# Energy loss in grazing reflection by many small collisions

An ion that leaves a sidewall after a total deflection $t$ has given recoil energy to the atoms that turned it. This page shows that, for small $t$ shared equally among $n$ coplanar elastic collisions, the lost fraction of the energy is

$$\frac{\Delta E}{E_0}\simeq\frac{M_1}{M_2}\,\frac{t^2}{n},$$

and that no other division of $t$ among $n$ such collisions costs less.

## Premises and conventions

1. The ion has mass $M_1$ and initial kinetic energy $E_0$. Each target atom has mass $M_2>M_1$. We write $\mu=M_2/M_1>1$. The motion is nonrelativistic.
2. The ion meets $n$ different atoms one after another. Each atom is free and at rest before its collision, and each collision is finished before the next begins.
3. Each collision is elastic: kinetic energy and momentum of the pair are conserved. No other force or energy loss acts on the ion.
4. All deflections lie in one plane. Collision $i$ turns the ion by the laboratory angle $\theta_i$, in radians, counted positive when it turns the ion away from the surface. Each obeys $|\theta_i|<\pi/2$.
5. The loss $\Delta E=E_0-E_n$ is positive when the ion loses energy, with $E_n$ its energy after the last collision.

Rotations in one plane add, so the total deflection is

$$t=\sum_{i=1}^{n}\theta_i .$$

## Step 1: one collision

Let the ion's momentum be $\mathbf p$ before and $\mathbf p'$ after a collision, with angle $\theta$ between them. Momentum conservation gives the atom the momentum $\mathbf q=\mathbf p-\mathbf p'$, so

$$q^2=p^2+p'^2-2pp'\cos\theta .$$

Energy conservation reads

$$\frac{p^2}{2M_1}=\frac{p'^2}{2M_1}+\frac{q^2}{2M_2}.$$

Multiply by $2M_2/p^2$, insert $q^2$, and set $r=p'/p$:

$$\mu(1-r^2)=1+r^2-2r\cos\theta .$$

Collecting powers of $r$ gives

$$(1+\mu)r^2-2r\cos\theta+(1-\mu)=0 .$$

The product of the two roots is $(1-\mu)/(1+\mu)$, which is negative for $\mu>1$. One root is therefore positive and the other negative. Since $r$ is a ratio of magnitudes, the positive root applies:

$$r(\theta)=\frac{\cos\theta+S(\theta)}{1+\mu},\qquad S(\theta)=\sqrt{\mu^2-\sin^2\theta}.$$

The ion keeps the fraction $r(\theta)^2$ of the energy it had before the collision. This fraction depends on $\theta$ and $\mu$, but not on the energy.

## Step 2: turn the product into a sum

The fractions kept in successive collisions multiply:

$$\frac{E_n}{E_0}=\prod_{i=1}^{n}r(\theta_i)^2 .$$

Define the logarithmic loss of one collision,

$$L(\theta)=-2\ln r(\theta).$$

Then

$$\frac{\Delta E}{E_0}=1-\exp\left[-\sum_{i=1}^{n}L(\theta_i)\right].$$

The right side increases with the sum. Finding the least energy loss at given $t$ and $n$ is thus the same task as finding the least value of $\sum_i L(\theta_i)$.

## Step 3: the logarithmic loss is convex

From $S^2=\mu^2-\sin^2\theta$ we have $S'=-\sin\theta\cos\theta/S$. Therefore

$$\frac{r'}{r}=\frac{-\sin\theta-\sin\theta\cos\theta/S}{\cos\theta+S}
=-\frac{\sin\theta}{S}\,\frac{S+\cos\theta}{\cos\theta+S}
=-\frac{\sin\theta}{S},$$

and

$$L'(\theta)=\frac{2\sin\theta}{S(\theta)} .$$

A second differentiation gives

$$L''(\theta)=2\left[\frac{\cos\theta}{S}+\frac{\sin^2\theta\cos\theta}{S^3}\right]
=\frac{2\cos\theta\,(S^2+\sin^2\theta)}{S^3}
=\frac{2\mu^2\cos\theta}{S^3}.$$

This is positive for $|\theta|<\pi/2$, so $L$ is strictly convex on the whole interval allowed by premise 4.

## Step 4: equal sharing costs least

Let $a=t/n$ be the mean deflection. As a mean of angles between $-\pi/2$ and $\pi/2$, it lies in the same interval. A strictly convex function lies above its tangent at $a$, except at the point of contact:

$$L(\theta_i)\ge L(a)+L'(a)(\theta_i-a).$$

Sum over the collisions. The linear terms cancel because $\sum_i(\theta_i-a)=t-na=0$, leaving

$$\sum_{i=1}^{n}L(\theta_i)\ge nL(t/n).$$

Equality holds when every $\theta_i$ equals $t/n$, and in no other case. The least loss for $n$ collisions is therefore

$$\left(\frac{\Delta E}{E_0}\right)_{\min}=1-\exp[-nL(t/n)]
=1-r(t/n)^{2n}.$$

This result has not yet used a small-angle expansion.

It also shows that one more collision lowers the minimum when $t\ne0$. Take $n$ equal deflections and add a collision with zero deflection. The loss is unchanged because $L(0)=0$, but the $n+1$ deflections are now unequal. Sharing them equally gives a smaller loss.

## Step 5: small total deflection

At zero angle $S(0)=\mu$, so

$$L(0)=0,\qquad L'(0)=0,\qquad L''(0)=\frac{2}{\mu}.$$

Since $L$ is even in $\theta$, its expansion has no cubic term:

$$L(\theta)=\frac{\theta^2}{\mu}+O(\theta^4).$$

For fixed $n$ and $t\to0$,

$$nL(t/n)=\frac{t^2}{\mu n}+O(t^4).$$

Expanding the exponential to the same order gives

$$\boxed{\left(\frac{\Delta E}{E_0}\right)_{\min}
=\frac{M_1}{M_2}\,\frac{t^2}{n}+O(t^4)}$$

For $n=1$ the leading term is $(M_1/M_2)t^2$. To this order, $n$ equal collisions cost $1/n$ of the single-collision loss.

The factor can be read from the recoils. Each of the $n$ equal collisions costs a fraction proportional to $(t/n)^2$, and there are $n$ of them: $n(t/n)^2=t^2/n$.

### The cost of unequal sharing

For small deflections that are not equal, the leading loss is $(M_1/M_2)\sum_i\theta_i^2$. Write $\theta_i=t/n+\delta_i$, where $\sum_i\delta_i=0$. The cross term vanishes on summation, so

$$\sum_{i=1}^{n}\theta_i^2=\frac{t^2}{n}+\sum_{i=1}^{n}\delta_i^2 .$$

The second term is the excess over equal sharing. It is never negative, and it includes the cost of deflections toward the surface that later collisions must undo.

## Step 6: from glancing angle to total deflection

Let the ion arrive at the glancing angle $\psi$, measured from the surface, and leave at the same angle on the outward side. Its direction turns from $-\psi$ to $+\psi$ relative to the surface, so

$$t=2\psi .$$

For this specular reflection with equal deflections, the leading loss is

$$\frac{\Delta E}{E_0}\simeq\frac{4M_1}{M_2}\,\frac{\psi^2}{n}.$$

The angle $\psi$ must be in radians.

## Numerical illustration: Xe⁺ on a W sidewall

Take a Xe⁺ ion of 500 eV that meets a W sidewall at a glancing angle of 4°. The given masses are $M_1=$ 131.29 amu and $M_2=$ 183.84 amu, so $\mu=$ 1.40 and the premise $M_2>M_1$ holds.

We assume specular reflection in the plane of incidence. The total deflection is then $t=$ 0.140 rad. The number of equal collisions is also an assumed parameter of the model, with the values 1, 2, 4 and 8.

The third column of the table uses $E_0(M_1/M_2)t^2/n$. The fourth uses the unexpanded result $E_0[1-r(t/n)^{2n}]$.

| $n$ | Deflection per collision (degrees) | Small-angle loss (eV) | Unexpanded loss (eV) |
|---|---|---|---|
| 1 | 8 | 6.96 | 6.92 |
| 2 | 4 | 3.48 | 3.47 |
| 4 | 2 | 1.74 | 1.74 |
| 8 | 1 | 0.870 | 0.869 |

In each row the two losses agree within 1%. With eight equal collisions, the model ion leaves the sidewall with 499.13 eV, against 493.08 eV after a single collision through the same total angle.

The lost energy fraction $\Delta E/E_0$ is plotted against the glancing angle $\psi$ for 1, 2 and 4 equal collisions, with the mass ratio fixed at $\mu=$ 1.40. At each nonzero angle shown, sharing the deflection among more collisions lowers the loss. The small-angle formula increasingly overestimates the loss as $\psi$ grows, most strongly for a single collision.

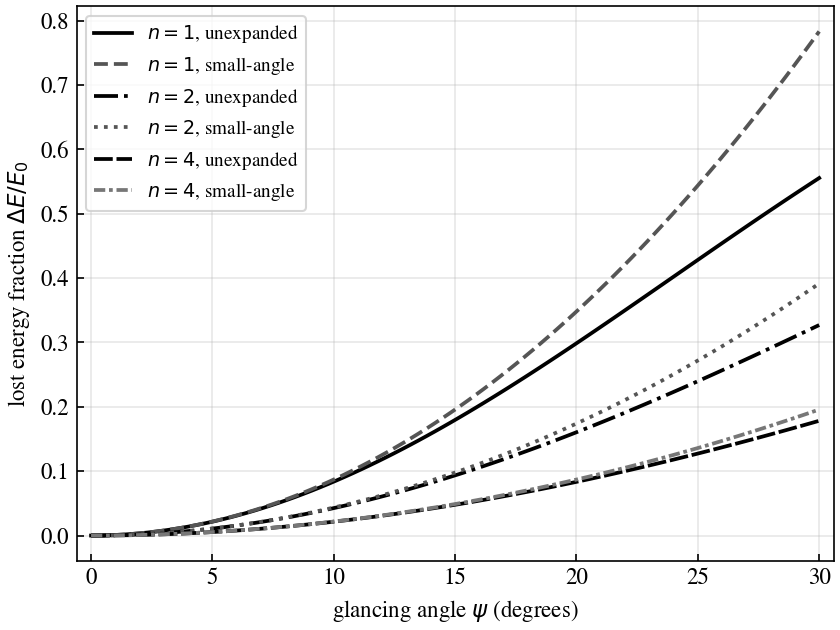

